# Hydroxyl solubility in silica: a worked problem

## Problem

Fused silica is held at 1100 °C in water vapour of partial pressure $p$ = 0.02 atm until it reaches equilibrium. Water dissolves as molecules, which react with the oxygen bridges of the network:

$$\mathrm{H_2O}+\text{Si–O–Si}\rightleftharpoons 2\,\mathrm{SiOH}.$$

Write $c_w=[\mathrm{H_2O}]$ and $c_h=[\mathrm{OH}]$ for the numbers of dissolved molecules and hydroxyl groups per unit volume. Treat the glass as a model with the following assumed parameters at this temperature, so that the numerical results are those of the model.

| Assumed parameter | Value |
|---|---|
| Henry constant of molecular water, $S_w=c_w/p$ | 10¹⁸ cm⁻³ atm⁻¹ |
| Equilibrium constant, $K=c_h^2/c_w$ | 10²¹ cm⁻³ |
| Density of the dry glass, $\rho$ | 2.2 g cm⁻³ |

The masses are $m_{\mathrm{SiO_2}}$ = 60 amu and $m_{\mathrm{OH}}$ = 17 amu. Each SiO₂ unit supplies two bridging oxygens.

Take these premises to hold at every pressure considered:

1. The vapour is an ideal gas.
2. Dissolved molecules and hydroxyls are dilute and do not interact. The two hydroxyls made in one reaction separate and occupy sites independently.
3. The bridges form a reservoir of constant chemical potential $\mu_b$, and the site densities and site free energies of the dissolved species do not depend on pressure.

**(a)** Derive the equilibrium hydroxyl content as a function of $p$.

**(b)** Find $c_w$, $c_h$, the total dissolved water and the fraction of bridges broken.

**(c)** Find where total dissolved water crosses from a $p^{1/2}$ law to a law linear in $p$.

**(d)** Find the pressure that doubles the hydroxyl content, and the pressure that doubles the total dissolved water.

## Solution

### Step 1. Count the arrangements

> **Predict.** How does the chemical potential of a dilute, independent species depend on its concentration?

Place $N$ identical units on $M$ sites in a volume $V$. For $1\ll N\ll M$, Stirling's formula gives the logarithm of the number of arrangements as

$$\ln\frac{M!}{N!\,(M-N)!}\simeq -N\left(\ln\frac{N}{M}-1\right).$$

Multiplying by Boltzmann's constant $k_B$ gives the configurational entropy. With a free energy $\varepsilon$ per occupied site, absolute temperature $T$ and concentration $c=N/V$, the free energy per volume is

$$f(c)=c\left[\mu^\circ+k_BT\left(\ln\frac{c}{c^\circ}-1\right)\right]. \tag{1}$$

Here $c^\circ$ is a fixed reference concentration and $\mu^\circ=\varepsilon+k_BT\ln(c^\circ V/M)$. The chemical potential is therefore logarithmic in concentration:

$$\mu=\frac{df}{dc}=\mu^\circ+k_BT\ln\frac{c}{c^\circ}.$$

By premise 2, molecules and hydroxyls each contribute a term of the form (1), called $f_w$ and $f_h$, with constants $\mu_w^\circ$ and $\mu_h^\circ$. By premise 1, the vapour has $\mu_g=\mu_g^\circ+k_BT\ln(p/p^\circ)$, where $p^\circ$ is a reference pressure.

### Step 2. Impose equilibrium

> **Predict.** How many water molecules does the vapour give up for each hydroxyl in the glass?

One molecule and one bridge make two hydroxyls, so each hydroxyl costs half a molecule and half a bridge. The total dissolved water, counted as H₂O, is

$$C=c_w+\tfrac12c_h. \tag{2}$$

Equilibrium with the two reservoirs minimises

$$\omega=f_w(c_w)+f_h(c_h)-\tfrac12c_h\,\mu_b-\left(c_w+\tfrac12c_h\right)\mu_g.$$

Setting the derivatives with respect to $c_w$ and $c_h$ to zero gives

$$\mu_w=\mu_g,\qquad 2\mu_h=\mu_b+\mu_g. \tag{3}$$

This point is a minimum, because the second derivatives $k_BT/c_w$ and $k_BT/c_h$ are positive and the mixed derivative vanishes.

### Step 3. Solve for the concentrations

> **Predict.** The second condition in (3) contains $2\mu_h$. What power of $p$ does that factor produce in $c_h$?

Exponentiating the first condition gives Henry's law:

$$c_w=S_wp,\qquad S_w=\frac{c^\circ}{p^\circ}\exp\frac{\mu_g^\circ-\mu_w^\circ}{k_BT}. \tag{4}$$

In the second condition, replace $\mu_g$ by $\mu_w$. Since $2\ln c_h=\ln c_h^2$, exponentiating gives

$$\frac{c_h^2}{c_w}=K,\qquad K=c^\circ\exp\left(-\frac{2\mu_h^\circ-\mu_b-\mu_w^\circ}{k_BT}\right).$$

In this convention $K$ absorbs the constant bridge term and has the unit of a concentration. By premise 3, neither $K$ nor $S_w$ depends on $p$. Substituting (4) answers part (a):

$$\boxed{c_h=(KS_w\,p)^{1/2}} \tag{5}$$

> **Predict.** Would the square root survive if the two hydroxyls stayed bound together as a pair?

A bound pair is a single unit in the counting of Step 1. Its concentration $c_2$ then enters one logarithm, and the equilibrium condition becomes $\mu_2^\circ+k_BT\ln(c_2/c^\circ)=\mu_b+\mu_g$. The hydroxyl content $2c_2$ would be proportional to $p$. The square root thus follows from the independence of the two hydroxyls.

### Step 4. Put in the numbers

> **Predict.** Equation (5) gives $c_h/c_w=(K/c_w)^{1/2}$. Which species is more abundant when $c_w<K$?

The hydroxyls are more abundant. Equations (4), (5) and (2) give:

- $c_w$ = (10¹⁸ cm⁻³ atm⁻¹)(0.02 atm) = **2.00 × 10¹⁶ cm⁻³**
- $c_h$ = √[(10²¹ cm⁻³)(2.00 × 10¹⁶ cm⁻³)] = **4.47 × 10¹⁸ cm⁻³**
- $C$ = 2.00 × 10¹⁶ cm⁻³ + 2.24 × 10¹⁸ cm⁻³ = **2.26 × 10¹⁸ cm⁻³**

Molecules make up $c_w/C$ = 0.886 % of the dissolved water. The hydroxyl mass per mass of dry glass is $c_hm_{\mathrm{OH}}/\rho$ = 57.4 ppm.

The concentration of bridges in the dry glass is

$N_b=2\rho/m_{\mathrm{SiO_2}}$ = 2(2.2 g cm⁻³)/(9.96 × 10⁻²³ g) = 4.42 × 10²² cm⁻³.

The fraction broken is $c_h/(2N_b)$ = **5.06 × 10⁻⁵**. This is less than one bridge in ten thousand, consistent with treating the bridges as a reservoir.

### Step 5. Locate the crossover

> **Predict.** Do the two forms hold equal amounts of water at $c_w=c_h$, or at some other ratio?

By (2), they hold equal amounts at $c_w=c_h/2$. Squaring and using $c_h^2=Kc_w$ gives $c_w^2=Kc_w/4$. Marking the crossover with an asterisk,

$$c_w^*=\frac K4,\qquad c_h^*=\frac K2,\qquad p^*=\frac{K}{4S_w}. \tag{6}$$

Define $u=2c_w/c_h$, the ratio of water held as molecules to water held as hydroxyl. Equations (4) to (6) give $u=(p/p^*)^{1/2}$, $c_w=Ku^2/4$ and $c_h=Ku/2$, so

$$C=\frac K4\left(u+u^2\right). \tag{7}$$

Since $d\ln u/d\ln p=1/2$, the local pressure exponent of total water is

$$n=\frac{d\ln C}{d\ln p}=\frac{1+2u}{2(1+u)}.$$

It tends to $1/2$ for $p\ll p^*$, equals $3/4$ at $p^*$, and tends to 1 for $p\gg p^*$. The hydroxyl content itself follows (5) on both sides of the crossover.

For the model,

$p^*$ = (10²¹ cm⁻³)/(4 × 10¹⁸ cm⁻³ atm⁻¹) = **250 atm**,

with $c_w^*$ = 2.50 × 10²⁰ cm⁻³ and 0.566 % of the bridges broken. This value rests on premises 1 to 3 holding up to $p^*$. At the stated 0.02 atm, $u$ = 0.00894 and $n$ = 0.504, so the glass is on the square-root side.

The lines for water held as hydroxyl, $c_h/2$, and as molecules, $c_w$, cross at $p^*$ = 250 atm, with slopes $1/2$ and 1 on logarithmic axes. Their sum $C$ follows the hydroxyl line at low pressure and bends gradually towards the molecular line above $p^*$. The curves are those of the model at 1100 °C, with $K$ and $S_w$ fixed and premises 1 to 3 taken to hold over the whole range.

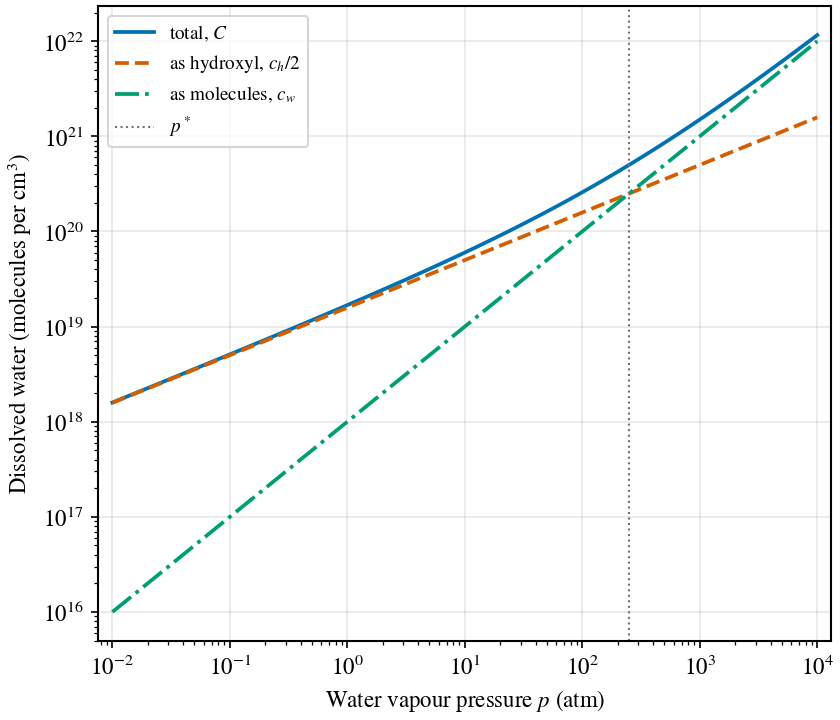

### Step 6. Double the content

> **Predict.** Does doubling the total water take a larger or a smaller pressure than doubling the hydroxyl content?

By (5), doubling $c_h$ takes four times the pressure, **0.0800 atm**. Total water rises with an exponent above $1/2$, so it doubles at a smaller pressure.

To find that pressure, replace $C$ by $2C$ in (7) and take the positive root of the quadratic:

$$u_2=\frac12\left(\sqrt{1+\frac{32C}{K}}-1\right),\qquad p_2=p^*u_2^2.$$

With $C/K$ = 0.00226, the root is $u_2$ = 0.01773. Hence

$p_2$ = (250 atm)(0.01773)² = **0.0786 atm**,

which is 3.93 times the starting pressure.